**Does the shifted cell count atom A twice?**

No. The two orange pieces in the lower box come from two periodic copies of A, but together they make only one sphere.

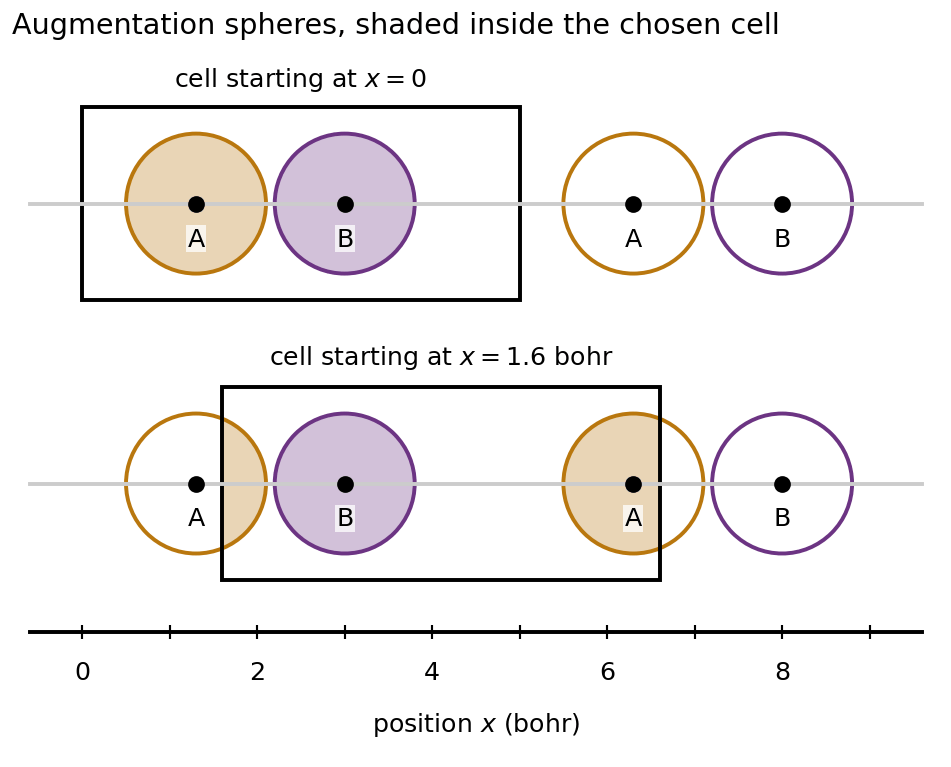

Take the left orange piece and slide it right by one cell length, 5 bohr. Its flat edge moves from 1.6 to 6.6 bohr, exactly onto the flat edge of the other piece. Now measure both orange widths along the grey line and add them: the sum is the diameter of the uncut A sphere in the upper row.

The slide is allowed because of what is being integrated. In this sketch of a one-dimensional crystal, the overlap between Bloch states at $k$ and $k+b$ has the integrand

$$\psi_k^*(x)\,e^{-ibx}\,\psi_{k+b}(x).$$

Move by one cell length $a$, and the three factors gain phases that cancel:

$$e^{-ika}\,e^{-iba}\,e^{i(k+b)a}=1.$$

Neither $e^{-ibx}$ nor the product $\psi_k^*\psi_{k+b}$ is periodic by itself for a general $b$; all three factors together are.

So in the augmentation sum, you can replace the two pieces by one whole A sphere, centred at either 1.3 or 6.3 bohr. Just take the position and both wavefunctions from the same copy. Mixing copies would leave a phase uncancelled.